\section*{Line-of-sight floor in differential pumping}

\textbf{Layout.} A source gas at pressure $p_0$ leaks through a small thin aperture of radius $b$ into stage 1, pumped at speed $S_1$. A coaxial thin aperture of radius $a$, in a parallel wall at distance $d$, leads on to stage 2, pumped at speed $S_2$.

\textbf{Conventions.} Angles $\theta$ are measured from the common axis. The source gas has temperature $T_g$. All walls, and the gas that has come to rest with them, have temperature $T$. The molecular mass is $m$. A molecular current $\dot N$ is quoted as the throughput $Q=kT\dot N$, so a pump of speed $S$ at pressure $p$ removes the throughput $Sp$.

\subsection*{Problem 1. The cosine distribution}

The source gas is Maxwellian, at rest, with density $n_0=p_0/(kT_g)$. Its mean free path is much larger than the first aperture, so the opening leaves the velocity distribution undisturbed. Find the angular distribution of the escaping molecules and their total rate.

\paragraph{Solution.} Molecules of speed $v$ at angle $\theta$ reach an opening of area $A_1=\pi b^2$ from a slanted cylinder of volume $A_1 v\cos\theta$ per unit time. With $d^3v=v^2\,dv\,d\Omega$,
\begin{equation}
\frac{d\dot N}{d\Omega}=n_0A_1\cos\theta\int_0^\infty v^3\left(\frac{m}{2\pi kT_g}\right)^{3/2}e^{-mv^2/2kT_g}\,dv
=\frac{n_0A_1\bar c_g}{4\pi}\cos\theta ,
\end{equation}
where $\bar c_g=\sqrt{8kT_g/(\pi m)}$ is the mean speed. Over the forward hemisphere $\int\cos\theta\,d\Omega=\pi$. Hence
\begin{equation}
\dot N=\frac{n_0A_1\bar c_g}{4}=\frac{p_0\,\pi b^2}{\sqrt{2\pi mkT_g}},\qquad
w(\theta)=\frac{1}{\dot N}\frac{d\dot N}{d\Omega}=\frac{\cos\theta}{\pi}.
\end{equation}
The temperature sets the rate and drops out of $w$.

\subsection*{Problem 2. The direct fraction}

Take $b$ small enough to treat the first aperture as a point source. Without collisions in flight, what fraction $f$ of the molecules passes straight through the second aperture?

\paragraph{Solution.} The accepted directions fill a cone of half-angle $\theta_m$ with $\tan\theta_m=a/d$:
\begin{equation}
f=\int_0^{\theta_m}\frac{\cos\theta}{\pi}\,2\pi\sin\theta\,d\theta=\sin^2\theta_m=\frac{a^2}{a^2+d^2}.
\end{equation}
Check in the plane of the second aperture. A ring of radius $r$ subtends $d\Omega=\cos\theta\,2\pi r\,dr/(r^2+d^2)$, with $\cos\theta=d/\sqrt{r^2+d^2}$. Then
\begin{equation}
f=\int_0^a\frac{2d^2r\,dr}{(r^2+d^2)^2}=1-\frac{d^2}{a^2+d^2}=\frac{a^2}{a^2+d^2}.
\end{equation}
Emission isotropic over the hemisphere would give $1-\cos\theta_m$. The cosine law gives $(1+\cos\theta_m)$ times this, a factor that tends to 2 for a narrow cone.

\subsection*{Problem 3. Throughput and conductance}

Express the flow through the first aperture as a throughput $Q$. Then find the one-way throughput through the second aperture from resting gas at pressure $p$ and temperature $T$, in free molecular flow.

\paragraph{Solution.} Multiply the rate of Problem 1 by $kT$:
\begin{equation}
Q=\frac{kT\,p_0\,\pi b^2}{\sqrt{2\pi mkT_g}} .
\end{equation}
For the second aperture the same rate formula applies with area $\pi a^2$, pressure $p$ and temperature $T$. Its throughput is $Cp$, with
\begin{equation}
C=\pi a^2u,\qquad u=\sqrt{\frac{kT}{2\pi m}} .
\end{equation}
The flow $Cp$ runs each way independently: $Cp_1$ forward from the background of stage 1, and $Cp_2$ back from stage 2.

\subsection*{Problem 4. The two balances}

Find the steady background pressures $p_1$ and $p_2$. Premises:
\begin{itemize}
\item Molecules fly without collisions and join the background of a stage once they strike its walls.
\item The direct beam strikes walls in stage 2 before it can be pumped.
\item Walls neither store nor release gas on balance, and the first aperture is the sole gas source.
\item Return flow through the first aperture is left out.
\end{itemize}

\paragraph{Solution.} Stage 1 receives the part of the beam that misses the second aperture. Stage 2 receives the part that hits it:
\begin{align}
(1-f)Q+Cp_2&=(S_1+C)p_1,\\
fQ+Cp_1&=(S_2+C)p_2 .
\end{align}
The determinant of this linear system is
\begin{equation}
D=(S_1+C)(S_2+C)-C^2=S_1S_2+C(S_1+S_2),
\end{equation}
and the solution is
\begin{equation}
p_1=\frac{Q\,[(1-f)S_2+C]}{D},\qquad p_2=\frac{Q\,(fS_1+C)}{D}.
\end{equation}
Check: $S_1p_1+S_2p_2=Q$, so the pumps remove what enters.

\subsection*{Problem 5. The floor}

Show that $p_2$ falls as $S_1$ grows, and find the pressure below which it cannot fall.

\paragraph{Solution.} Differentiate at fixed $Q$, $f$, $C$ and $S_2$:
\begin{equation}
\frac{\partial p_2}{\partial S_1}=-\frac{QC\,[(1-f)S_2+C]}{D^2}<0 .
\end{equation}
The stage-2 balance gives the bound directly, since $p_1>0$:
\begin{equation}
p_2=\frac{fQ+Cp_1}{S_2+C}>\frac{fQ}{S_2+C}.
\end{equation}
For $S_1\to\infty$ the pressure $p_1$ tends to zero and the bound is approached. The floor is therefore
\begin{equation}
\boxed{\,p_{\rm fl}=\frac{Q}{S_2+C}\,\frac{a^2}{a^2+d^2}\,}
\end{equation}
The speed in the denominator is the total removal speed of stage 2: its pump plus the escape back through the second aperture. For $C\ll S_2$ the floor becomes $Qa^2/[S_2(a^2+d^2)]$.

The bound rests on the stage-2 balance alone, so it holds for any means of removing gas from stage 1. With the line of sight blocked, $f=0$ and the floor vanishes.

\subsection*{Problem 6. How large an intermediate pump?}

Let $\varepsilon=p_2/p_{\rm fl}-1$ be the relative excess over the floor. Find the $S_1$ that gives a chosen $\varepsilon$, and a simple speed that suffices.

\paragraph{Solution.} Divide the stage-2 balance by $fQ$ and insert $p_1$:
\begin{equation}
\varepsilon=\frac{Cp_1}{fQ}=\frac{G\,[(1-f)S_2+C]}{D},\qquad
G=\frac{C}{f}=\pi(a^2+d^2)\,u .
\end{equation}
Write $D=S_1(S_2+C)+CS_2$ and solve for $S_1$:
\begin{equation}
S_1=\frac{1}{S_2+C}\left\{\frac{G\,[(1-f)S_2+C]}{\varepsilon}-CS_2\right\}.
\end{equation}
Since $(1-f)S_2+C<S_2+C$ and $D>S_1(S_2+C)$,
\begin{equation}
\varepsilon<\frac{G}{S_1}.
\end{equation}
A speed $S_1=G/\varepsilon_0$ thus keeps the excess below $\varepsilon_0$. Here $G$ is the conductance of a thin opening whose radius is the distance from the first aperture to the rim of the second. It exceeds $\pi d^2u$ for every $a$, so narrowing the second aperture cannot bring it below that value.

The product
\begin{equation}
p_{\rm fl}\,G=\frac{QC}{S_2+C}
\end{equation}
does not contain $d$. Moving the second aperture away lowers the floor and raises $G$ by the same factor.

\subsection*{Problem 7. Beam density on the axis}

Find the density $n_b(z)$ of the direct beam on the axis at distance $z$ from the first aperture. Deduce (a) the beam column a molecule crosses on the axis, and (b) the ratio of beam density to background density at an ionizer in stage 2, at $z=L\gg b$, when $p_2$ is at its floor. The second aperture hides no part of the first from the ionizer.

\paragraph{Solution.} Without collisions the phase-space density is constant along each path. At $z$, the directions that lead back into the first aperture carry the source value, and all others carry no beam. These directions fill the solid angle $\Omega=2\pi(1-z/\sqrt{z^2+b^2})$, so
\begin{equation}
n_b(z)=n_0\frac{\Omega}{4\pi}=\frac{n_0}{2}\left(1-\frac{z}{\sqrt{z^2+b^2}}\right).
\end{equation}

(a) The column is
\begin{equation}
\int_0^\infty n_b\,dz=\frac{n_0}{2}\Big[z-\sqrt{z^2+b^2}\Big]_0^\infty=\frac{n_0b}{2}.
\end{equation}
For hard spheres of diameter $\sigma$ the source mean free path is $\lambda_0=1/(\sqrt2\,\pi\sigma^2n_0)$. Measured against the column $n_0\lambda_0$ of one mean free path, the beam column is $b/(2\lambda_0)$. The premise $2b\ll\lambda_0$ of Problem 1 makes this small as well.

(b) For $b\ll L$ the density is $n_b=n_0b^2/(4L^2)$. The background density at the floor is $p_{\rm fl}/(kT)=fQ/[kT(S_2+C)]$, with $Q=kT\,n_0\pi b^2\bar c_g/4$. The ratio is
\begin{equation}
R_{\rm fl}=\frac{n_b\,kT}{p_{\rm fl}}=\frac{S_2+C}{\pi f\,\bar c_g L^2}.
\end{equation}
Source pressure and first-aperture radius cancel. Away from the floor the ratio is $R=R_{\rm fl}/(1+\varepsilon)$, so $R_{\rm fl}$ is its upper bound at fixed geometry and $S_2$.

\subsection*{Problem 8. Argon from a sputter plasma}

A mass spectrometer in stage 2 samples neutral argon ($m=39.95$ amu) from a sputter plasma at $p_0=0.5$ Pa. Ions are left out of the gas balance. The model system has
\begin{itemize}
\item $b=0.05$ mm, $a=1$ mm, $d=20$ mm, and an ionizer at $L=50$ mm;
\item $S_1=0.2$ m$^3$/s, $S_2=0.05$ m$^3$/s and walls at $T=300$ K;
\item an assumed source gas temperature $T_g=400$ K and an assumed hard-sphere diameter $\sigma=0.4$ nm.
\end{itemize}
(a) Find the floor and the actual $p_2$. (b) Test the collision-free premise. (c) Which $S_1$ brings the excess down to $\varepsilon=0.1$? (d) What changes if the second aperture moves to $d=40$ mm? (e) Find the ratio of beam to background at the ionizer for the original $d$.

\paragraph{Solution.} (a) The throughput is $Q=0.339$ Pa\,cm$^3$/s. The direct fraction is $f=0.249$\,\%, and the second aperture has $C=313$ cm$^3$/s, which is $0.626$\,\% of $S_2$. The floor is
\begin{equation}
p_{\rm fl}=\frac{fQ}{S_2+C}=16.8\ \text{nPa}.
\end{equation}
The balances give $p_1=1.69$ $\mu$Pa and $p_2=27.3$ nPa, an excess $\varepsilon=0.625$. Larger intermediate pumps give:

\begin{center}
\begin{tabular}{ccc}
$S_1$ (m$^3$/s) & $p_2$ (nPa) & $p_2/p_{\rm fl}$\\ \hline
0.2 & 27.3 & 1.625\\
2 & 17.9 & 1.063\\
20 & 16.9 & 1.006
\end{tabular}
\end{center}

The last tenfold increase of $S_1$ lowers $p_2$ by $5.30$\,\%. What remains is the direct beam.

(b) In the source $\lambda_0=15.5$ mm, so $2b/\lambda_0=0.00644$. In the background of stage 1 the mean free path is $\lambda_1=kT/(\sqrt2\,\pi\sigma^2p_1)=3.45$ km, to be compared with $d$. Both $2b/\lambda_0$ and $d/\lambda_1$ are below one hundredth.

(c) Here $G=0.126$ m$^3$/s. The formula of Problem 6 requires $S_1=1.252$ m$^3$/s, and the simple sufficient speed is $G/\varepsilon=1.256$ m$^3$/s.

(d) The floor drops to $4.21$ nPa, and $G$ rises to $0.501$ m$^3$/s. Both change by the factor $3.99$, in opposite directions. The lower floor therefore calls for a larger intermediate pump.

$S_1$ is varied in the plot of $p_2$ for $d=20$ mm and $d=40$ mm, with $S_2=0.05$ m$^3$/s, $a=1$ mm and the other data of the model system held fixed. The two curves lie close together at small $S_1$ and separate as each levels off towards its own floor. With the second aperture farther away, the levelling off sets in at larger $S_1$.

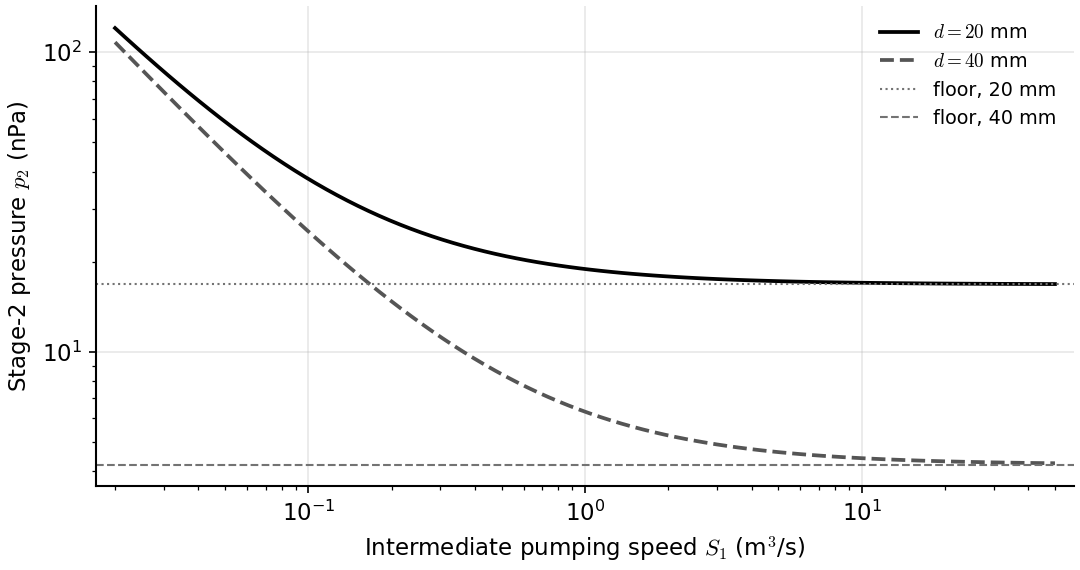

(e) At the floor $R_{\rm fl}=5.58$. With the installed pump $R=3.43$. At this geometry and $S_2$, no intermediate pump raises the ratio above $R_{\rm fl}$, because the molecules that form the beam also supply the background that remains.